# Moisture-limited pit growth under a passivation film

Water that crosses the passivation of a GaN transistor can oxidise the semiconductor and open a pit. The problems below derive the pit area, its incubation time and the time to reach a chosen pit size.

**Geometry.** The film occupies $0<x<L$, with humid ambient at $x=0$ and GaN at $x=L$. The pit is a groove, uniform along the direction normal to its cross-section. Its area $A$ is the cross-section of GaN consumed.

**Premises.**

- The water concentration $c(x,t)$, in moles per volume, obeys $\partial c/\partial t=D\,\partial^2c/\partial x^2$ with constant $D$.
- The film starts dry: $c(x,0)=0$ for $0<x<L$.
- From $t=0$ on, the outer face of the film holds $c(0,t)=C_0$.
- Water reacts as soon as it reaches the GaN, so $c(L,t)=0$.
- The pit uses all water arriving over a fixed collecting width $w$, and transport above this width is one-dimensional.
- The growing pit and its reaction products add no diffusion resistance and store no water.

The flux towards the GaN is $J(t)=-D\,\partial c/\partial x$ at $x=L$. The water delivered per unit area is $Q(t)=\int_0^t J(t')\,dt'$.

## Problem 1: From water to pit area

The overall reaction is taken as

$$2\,\mathrm{GaN}+3\,\mathrm{H_2O}\rightarrow \mathrm{Ga_2O_3}+\mathrm{N_2}+3\,\mathrm{H_2}.$$

Express $A(t)$ through $Q(t)$ and the molar volume $V_m$ of GaN.

**Solution.** Three water molecules consume two GaN units, which is $3/2$ water molecules per unit. A groove of length $\ell$ receives $w\ell Q$ moles of water and therefore loses $\tfrac23 w\ell Q$ moles of GaN. The lost volume is $\tfrac23V_m w\ell Q$. Division by $\ell$ gives

$$A(t)=\tfrac23\,V_m\,w\,Q(t).$$

The remaining task is to find $Q(t)$.

## Problem 2: How the film fills with water

Find $c(x,t)$ and its late-time limit.

**Solution.** The steady profile that meets both boundary values is the straight line $C_0(1-x/L)$. The difference between this line and $c$ vanishes at both faces, so it can be expanded in sines. Each term $\sin(n\pi x/L)$ decays at the rate $n^2\pi^2D/L^2$.

At $t=0$ the difference equals the whole line, because the film is dry. The expansion coefficients are therefore

$$\frac{2C_0}{L}\int_0^L\left(1-\frac xL\right)\sin\frac{n\pi x}{L}\,dx=\frac{2C_0}{n\pi},$$

and the concentration is

$$c(x,t)=C_0\left(1-\frac xL\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{L}\;e^{-n^2\pi^2Dt/L^2}.$$

Every exponential decays, so $c$ tends to the straight line. The flux then tends to $DC_0/L$.

## Problem 3: The incubation time

Find the straight line that $Q(t)$ approaches at late times, using the moment $M(t)=\int_0^L x\,c\,dx$.

**Solution.** Insert the diffusion equation into $dM/dt$ and integrate by parts:

$$\frac{dM}{dt}=D\int_0^L x\,\frac{\partial^2c}{\partial x^2}\,dx
=DL\left.\frac{\partial c}{\partial x}\right|_{L}-D\,[c(L,t)-c(0,t)]
=-LJ+DC_0.$$

The film starts dry, so $M(0)=0$. Integration over time gives

$$Q(t)=\frac{DC_0}{L}\,t-\frac{M(t)}{L}.$$

At late times $c$ is the straight line of Problem 2, for which

$$M\to C_0\int_0^L x\left(1-\frac xL\right)dx=\frac{C_0L^2}{6}.$$

Hence

$$Q(t)\to\frac{DC_0}{L}\,(t-\tau),\qquad \tau=\frac{L^2}{6D}.$$

With Problem 1, the late-time pit area is

$$A_{\rm late}(t)=\frac23\,V_m\,w\,\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right).$$

The incubation time $\tau$ is defined as the time at which this line, extended backwards, crosses zero.

The delay belongs to the inner face. The water that has entered through the outer face equals $Q$ plus the stored amount. At late times the stored amount tends to $C_0L/2$, and the total to $(DC_0/L)(t+L^2/(3D))$. Uptake at the outer face thus runs ahead of steady flow, while delivery to the GaN lags behind it.

## Problem 4: Is the pit absent before $\tau$?

Find the difference between $A$ and $A_{\rm late}$, and bound it.

**Solution.** Put the full series for $c$ into $M(t)$. With

$$\int_0^L x\sin\frac{n\pi x}{L}\,dx=-\frac{(-1)^nL^2}{n\pi},$$

the expression for $Q$ in Problem 3 gives

$$A(t)-A_{\rm late}(t)=\frac{4V_m w C_0L}{3\pi^2}\,S(t),\qquad
S(t)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2}.$$

For $t>0$ the terms of $S$ alternate in sign and shrink in size. The sum therefore lies between zero and its first term:

$$0<S(t)<e^{-\pi^2Dt/L^2}=e^{-\pi^2t/(6\tau)}.$$

The true area lies above the late-time line. At $t=\tau$ the line gives zero, yet the pit has already begun to grow. The incubation time is an intercept, not a threshold.

The pit area in units of $V_m w C_0L$ is plotted against $t/\tau$ for the full solution and the late-time line; in these units the curves are the same for all parameter values. The full solution is already above zero at $t=\tau$, where the line crosses zero, and the two then merge. The negative part of the line is only its backward extension.

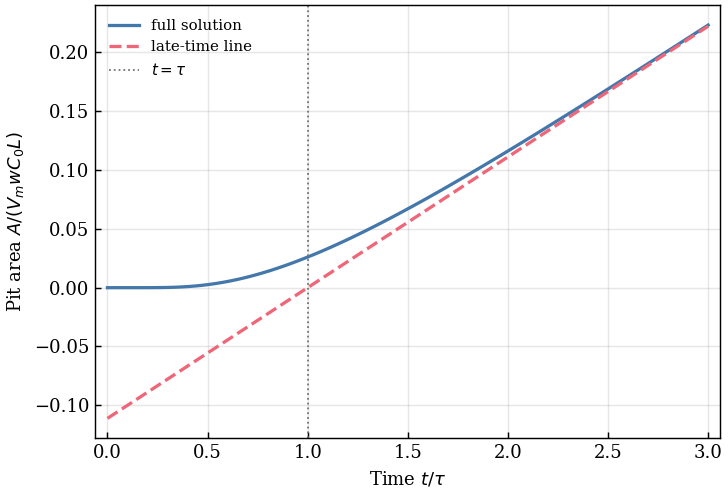

## Problem 5: Time to a critical pit

A device is counted as failed when $A$ reaches $A_c$. Find the failure time from the late-time line, and its change when the film thickness is doubled with all other parameters fixed.

**Solution.** Setting $A_{\rm late}(t_c)=A_c$ gives

$$t_c=\frac{L^2}{6D}+\frac{3LA_c}{2V_m w DC_0}.$$

The first term is incubation and the second is growth. They are equal at

$$A_\tau=\frac{V_m w C_0L}{9}.$$

For $A_c>A_\tau$ growth takes the larger share of the time. Doubling $L$ multiplies incubation by four and growth by two, so

$$t_c(2L)=4\tau+2(t_c-\tau)=2t_c+2\tau.$$

By Problem 4, $A(t_c)$ exceeds $A_c$. The full solution therefore reaches $A_c$ before $t_c$, and the line gives an upper bound on the failure time.

## Problem 6: A 20 nm atomic-layer Al₂O₃ coating

Apply the results to a model coating of thickness $L=$ 20 nm on GaN, held in constant humidity for 1000 h. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Water diffusivity $D$ | 10⁻¹⁷ cm²/s |
| Outer water concentration in the film $C_0$ | 10⁻³ mol/cm³ |
| Molar volume of GaN $V_m$ | 14 cm³/mol |
| Collecting width $w$ | 100 nm |
| Critical pit area $A_c$ | 500 nm² |

Find the incubation time, the pit area at the end of the test, and the failure time for this coating and for one twice as thick.

**Solution.** The incubation time is

$$\tau=\frac{L^2}{6D},$$

which gives 18.5 h. After it, the late-time line rises by 0.168 nm² per hour.

The area scale of Problem 5 is $A_\tau=$ 3.11 nm². Since $A_{\rm late}=A_\tau(t/\tau-1)$, the line and the full solution compare as follows:

| Time | Late-time line (nm²) | Full solution (nm²) |
|---|---|---|
| $\tau$ | 0 | 0.7288 |
| $2\tau$ | 3.111 | 3.252 |
| $4\tau$ | 9.333 | 9.339 |

At the end of the test the line gives

$$A_{\rm late}=\frac23\,V_m\,w\,\frac{DC_0}{L}\,(t-\tau),$$

or 165 nm². Spread over the collecting width, this is a mean depth $A/w$ of 1.65 nm. The bound of Problem 4 puts the full solution less than one millionth of this area above the line.

The critical area is larger than $A_\tau$, so growth takes the larger share of the failure time. The line reaches $A_c$ at $t_c=$ 2990 h. For twice the thickness, $2t_c+2\tau$ gives 6030 h.

These times and areas belong to the model with its assumed parameters. Within it, a change of $C_0$ alters the growth rate and leaves $\tau$ unchanged, whereas a change of $D$ rescales both parts of $t_c$ by the same factor.